\section*{Appendix: The spin-polarisation parameter of the pentadienyl radical from its hyperfine couplings}

\subsection*{Data and unknowns}

Number the carbon atoms of the pentadienyl radical, $\mathrm{C_5H_7}$, by $r=1,\dots,5$ along the chain. The isotropic proton hyperfine couplings, in field units, are taken to obey McConnell's relation
\begin{equation}
a_r=Q\rho_r,\qquad \sum_{r=1}^{5}\rho_r=1,
\label{eq:mcconnell}
\end{equation}
where $\rho_r$ is the $\pi$ spin density on the carbon atom that carries the proton. One constant $Q<0$ is assumed for all seven protons. Mirror symmetry, $\rho_5=\rho_1$ and $\rho_4=\rho_2$, divides them into groups of four, two and one, so that the multiplicities in a spectrum identify the positions. The following magnitudes are made for this exercise:
\begin{equation}
|a_1|=1.02~\mathrm{mT},\qquad |a_2|=0.34~\mathrm{mT},\qquad |a_3|=0.94~\mathrm{mT}.
\label{eq:data}
\end{equation}
Their errors are independent, with zero mean and a standard deviation $\sigma=0.01$~mT that includes the rounding. We seek $Q$, the ratio of the one-centre repulsion to the resonance integral, and the errors of both.

\subsection*{The forward model}

We use the unrestricted Pariser--Parr--Pople equations with zero differential overlap, one orbital and unit core charge per carbon atom, and a common resonance integral $\beta<0$ between neighbours. Three electrons have spin up and two have spin down. Their site populations define $q_r=n_r^\uparrow+n_r^\downarrow$ and $\rho_r=n_r^\uparrow-n_r^\downarrow$. Exchange between different centres is omitted. One-centre exchange cancels the repulsion between equal spins on an atom, so an electron there feels the one-centre integral $\gamma>0$ times the population of opposite spin. With $\gamma/2$ absorbed in the common site energy $\alpha$, the diagonal Fock elements are
\begin{equation}
F_{rr}^{\uparrow,\downarrow}=\alpha+\frac{\gamma}{2}(q_r-1)\mp\frac{\gamma}{2}\rho_r+\sum_{s\ne r}\gamma_{rs}(q_s-1),
\label{eq:fock}
\end{equation}
where $\gamma_{rs}$ are the two-centre Coulomb integrals and the upper sign belongs to spin up.

Let $A$ be the adjacency matrix of the chain. If all $q_r=1$, then
\begin{equation}
\frac{F^{\uparrow,\downarrow}-\alpha}{\beta}=A\pm\lambda\,\mathrm{diag}(\rho),\qquad \lambda=-\frac{\gamma}{2\beta}>0,
\label{eq:reduced}
\end{equation}
and the orbitals with the largest eigenvalues are occupied. The matrix $S=\mathrm{diag}[(-1)^{r+1}]$ satisfies $SAS=-A$, so it maps the two empty spin-up orbitals onto the two occupied spin-down orbitals. Completeness gives $n_r^\downarrow=1-n_r^\uparrow$, and $q_r=1$ is thus self-consistent. We take this solution, for which $\rho_r=2n_r^\uparrow-1$.

At $\lambda=0$ the eigenvalues and orbitals are those of H\"uckel theory,
\begin{equation}
x_k=2\cos\frac{k\pi}{6},\qquad c_{rk}=\frac{1}{\sqrt3}\sin\frac{rk\pi}{6},\qquad k=1,\dots,5 .
\end{equation}
The singly occupied orbital, $k=3$, is nonbonding. Writing its coefficients as $c_{r0}$, we have the zeroth-order spin density $u_r=c_{r0}^2$, equal to $1/3$ for odd $r$ and zero for even $r$. By first-order perturbation theory, a diagonal term $v_s$ added to $A$ changes $2n_r^\uparrow$ by $\sum_s\pi_{rs}v_s$, with
\begin{equation}
\pi_{rs}=4\sum_{i=1}^{3}\sum_{j=4}^{5}\frac{c_{ri}c_{rj}c_{si}c_{sj}}{x_i-x_j}.
\label{eq:pol}
\end{equation}
This is the atom--atom polarisability in units of $1/\beta$. Inserting $v_s=\lambda u_s$ gives McLachlan's formula,
\begin{equation}
\rho_r=c_{r0}^2+\lambda\sum_s\pi_{rs}c_{s0}^2\equiv u_r+\lambda b_r .
\label{eq:mclachlan}
\end{equation}

For pentadienyl the perturbation is $\lambda\,\mathrm{diag}(u)=\lambda(1+S)/6$. Its constant part changes no orbital, and $S$ turns orbital $k$ into orbital $6-k$. The nonbonding orbital is therefore unchanged, while each pair $(k,6-k)$ with $k=1,2$ forms a $2\times2$ block with diagonal elements $\pm x_k$ and off-diagonal element $\lambda/6$. Diagonalising the blocks gives the spin density in this fixed potential,
\begin{equation}
\rho_r=u_r+2(-1)^{r+1}\sum_{k=1}^{2}\frac{\lambda\,c_{rk}^2}{\sqrt{36x_k^2+\lambda^2}} .
\label{eq:blocks}
\end{equation}
Its term linear in $\lambda$ yields
\begin{equation}
b_1=\frac{9+\sqrt3}{108},\qquad b_2=-\frac{3+\sqrt3}{36},\qquad b_3=\frac{\sqrt3}{27}.
\label{eq:b}
\end{equation}
Since $2b_1+2b_2+b_3=0$, the normalisation is preserved. The couplings depend on $\gamma$ and $\beta$ through $\lambda$ alone, so the data cannot determine the two energies separately.

\subsection*{Inversion}

For $\lambda>0$ and $Q<0$, Eqs.~\eqref{eq:mcconnell}, \eqref{eq:mclachlan} and \eqref{eq:b} make $a_1$ and $a_3$ negative and $a_2$ positive; we attach these signs to the data \eqref{eq:data}. The model $a_r=Qu_r+Q\lambda b_r$ is linear in $Q$ and $Q\lambda$, so its vectors $(a_1,a_2,a_3)$ lie in a plane. Because $u_1=u_3$, $u_2=0$ and $b_1-b_3=-(2-\sqrt3)\,b_2$, a normal to this plane is
\begin{equation}
w=(1,\,t,\,-1),\qquad t=2-\sqrt3,\qquad N=|w|^2=2+t^2 .
\end{equation}
With equal errors, the least-squares fit is the orthogonal projection of the data onto the plane:
\begin{equation}
\hat a_r=a_r-\frac{w_r\Delta}{N},\qquad \Delta=a_1+ta_2-a_3,\qquad \chi^2=\frac{\Delta^2}{N\sigma^2}.
\label{eq:projection}
\end{equation}
If the model holds, $\Delta$ has zero mean and variance $N\sigma^2$, and $\chi^2$ has mean one. The data give $\Delta=0.011$~mT and $\chi^2=0.59$. The smallest $\chi^2$ among the three other choices of relative signs is $141$, so the data support the signs that the model prescribes.

The projected couplings are $\hat a_1=-1.025$~mT, $\hat a_2=0.339$~mT and $\hat a_3=-0.935$~mT. The normalisation supplies $Q$, and atom 2, where the nonbonding orbital has a node, supplies $\lambda$:
\begin{equation}
\hat Q=2\hat a_1+2\hat a_2+\hat a_3,\qquad \hat\rho_2=\frac{\hat a_2}{\hat Q},\qquad \hat\lambda=\frac{\hat\rho_2}{b_2}.
\label{eq:estimates}
\end{equation}

\subsection*{Propagation of the errors}

The projection \eqref{eq:projection} turns the covariance $\sigma^2\delta_{rs}$ of the data into $\sigma^2(\delta_{rs}-w_rw_s/N)$. Contracting this matrix with the vectors $(2,2,1)$ and $(0,1,0)$, which form $\hat Q$ and $\hat a_2$, gives
\begin{equation}
\sigma_Q^2=\frac{K\sigma^2}{N},\qquad \mathrm{Var}(\hat a_2)=\frac{2\sigma^2}{N},\qquad \mathrm{Cov}(\hat a_2,\hat Q)=\frac{(4-t)\sigma^2}{N},
\end{equation}
where $K=17-4t+5t^2$. To first order in the errors, Eq.~\eqref{eq:estimates} gives $\delta\hat\lambda=(\delta\hat a_2-\hat\rho_2\,\delta\hat Q)/(b_2\hat Q)$. Hence
\begin{equation}
\sigma_\lambda^2=\frac{\sigma^2}{Nb_2^2\hat Q^2}\left[2-2(4-t)\hat\rho_2+K\hat\rho_2^2\right]
\end{equation}
and
\begin{equation}
\mathrm{Cov}(\hat\lambda,\hat Q)=\frac{\sigma^2\,(4-t-K\hat\rho_2)}{Nb_2\hat Q}.
\end{equation}
The inferred parameters, each with one standard deviation, are
\begin{equation}
\hat Q=(-2.308\pm0.028)~\mathrm{mT},\qquad \hat\lambda=1.116\pm0.043,
\label{eq:result}
\end{equation}
so that $\gamma/|\beta|=2.23\pm0.09$ in the first-order model. The correlation coefficient of $\hat\lambda$ and $\hat Q$ is $0.82$. It is positive and $\hat Q$ is negative, so errors that lower $|\hat Q|$ raise $\hat\lambda$ on average. A common calibration factor in the field scale multiplies every $\hat a_r$ and $\hat Q$, and cancels from $\hat\lambda$.

The spin densities follow from Eq.~\eqref{eq:mclachlan}, with errors $|b_r|\sigma_\lambda$:
\begin{equation}
\begin{aligned}
\hat\rho_1&=0.444\pm0.004,\\
\hat\rho_2&=-0.147\pm0.006,\\
\hat\rho_3&=0.405\pm0.003.
\end{aligned}
\end{equation}

\subsection*{Dependence on the order of the expansion}

The self-consistent potential in Eq.~\eqref{eq:reduced} is $v_s=\lambda u_s+\lambda^2b_s+O(\lambda^3)$. The response to its first part, Eq.~\eqref{eq:blocks}, is odd in $\lambda$, so the entire second-order term of $\rho_r$ is $\lambda^2\sum_s\pi_{rs}b_s$. Define $W_{ij}=\sum_sc_{si}c_{sj}b_s$. For $r=2$, mirror symmetry and the node of the nonbonding orbital leave two terms of Eq.~\eqref{eq:pol}, with $W_{15}=(2+\sqrt3)/36$ and $W_{24}=(9+2\sqrt3)/108$:
\begin{equation}
\sum_s\pi_{2s}b_s=-\frac{W_{15}}{2\sqrt3}-\frac{W_{24}}{2}=\frac23\,b_2 .
\end{equation}
Thus $\rho_2=b_2(\lambda+\tfrac23\lambda^2)+O(\lambda^3)$. The positive parameter $\lambda'$ that reproduces the same $\hat\rho_2$ at second order solves $\lambda'+\tfrac23\lambda'^2=\hat\lambda$:
\begin{equation}
\lambda'=\frac34\left(\sqrt{1+\frac{8\hat\lambda}{3}}-1\right)=0.745,\qquad
\sigma_{\lambda'}=\frac{\sigma_\lambda}{1+4\lambda'/3}=0.021.
\end{equation}
The shift $\hat\lambda-\lambda'$ is $8.7$ times $\sigma_\lambda$. Equation~\eqref{eq:result} therefore determines the coefficient of McLachlan's first-order formula, and when that coefficient is converted into $\gamma/|\beta|$, the second-order term changes the answer by more than the errors of these data do.

The plot below shows $\rho_2$ against $\lambda$ at first order, at second order and in the fixed potential of Eq.~\eqref{eq:blocks}. The first-order line reaches the value from the data, $\hat\rho_2=-0.147$, at $\hat\lambda=1.116$, whereas the second-order curve reaches it already at $\lambda'=0.745$. The fixed-potential curve stays close to the first-order line: the shift comes from the feedback of the induced spin density on the potential.

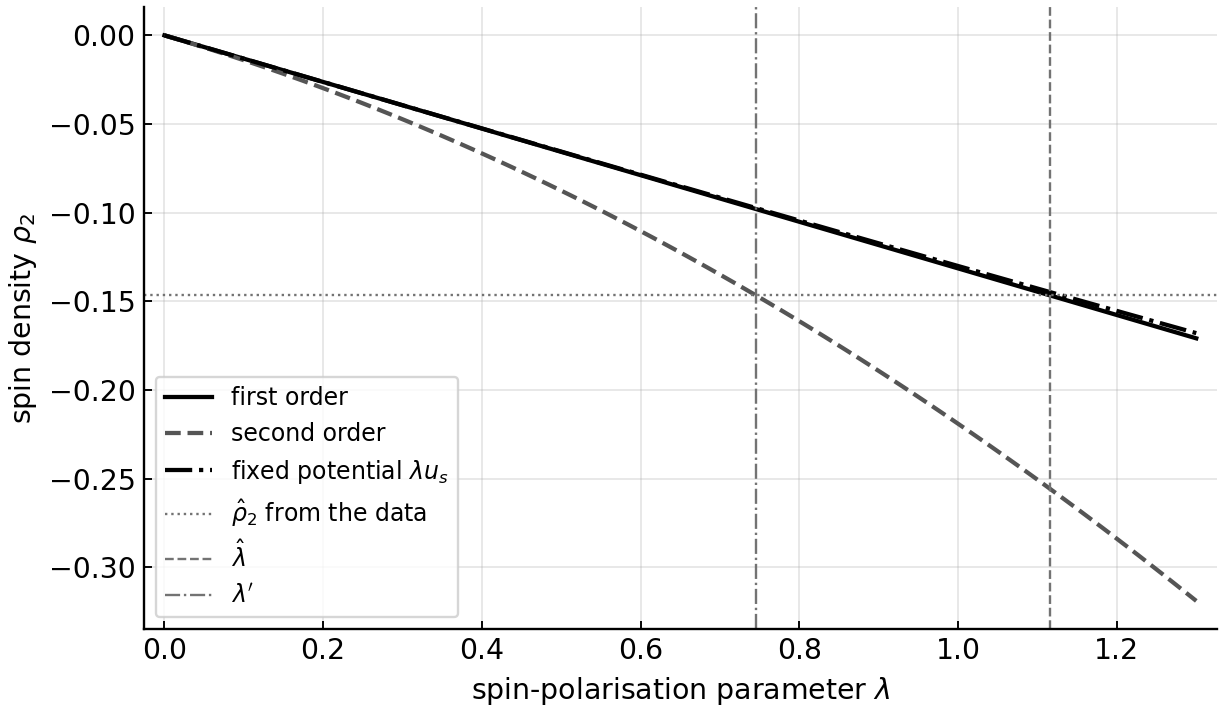

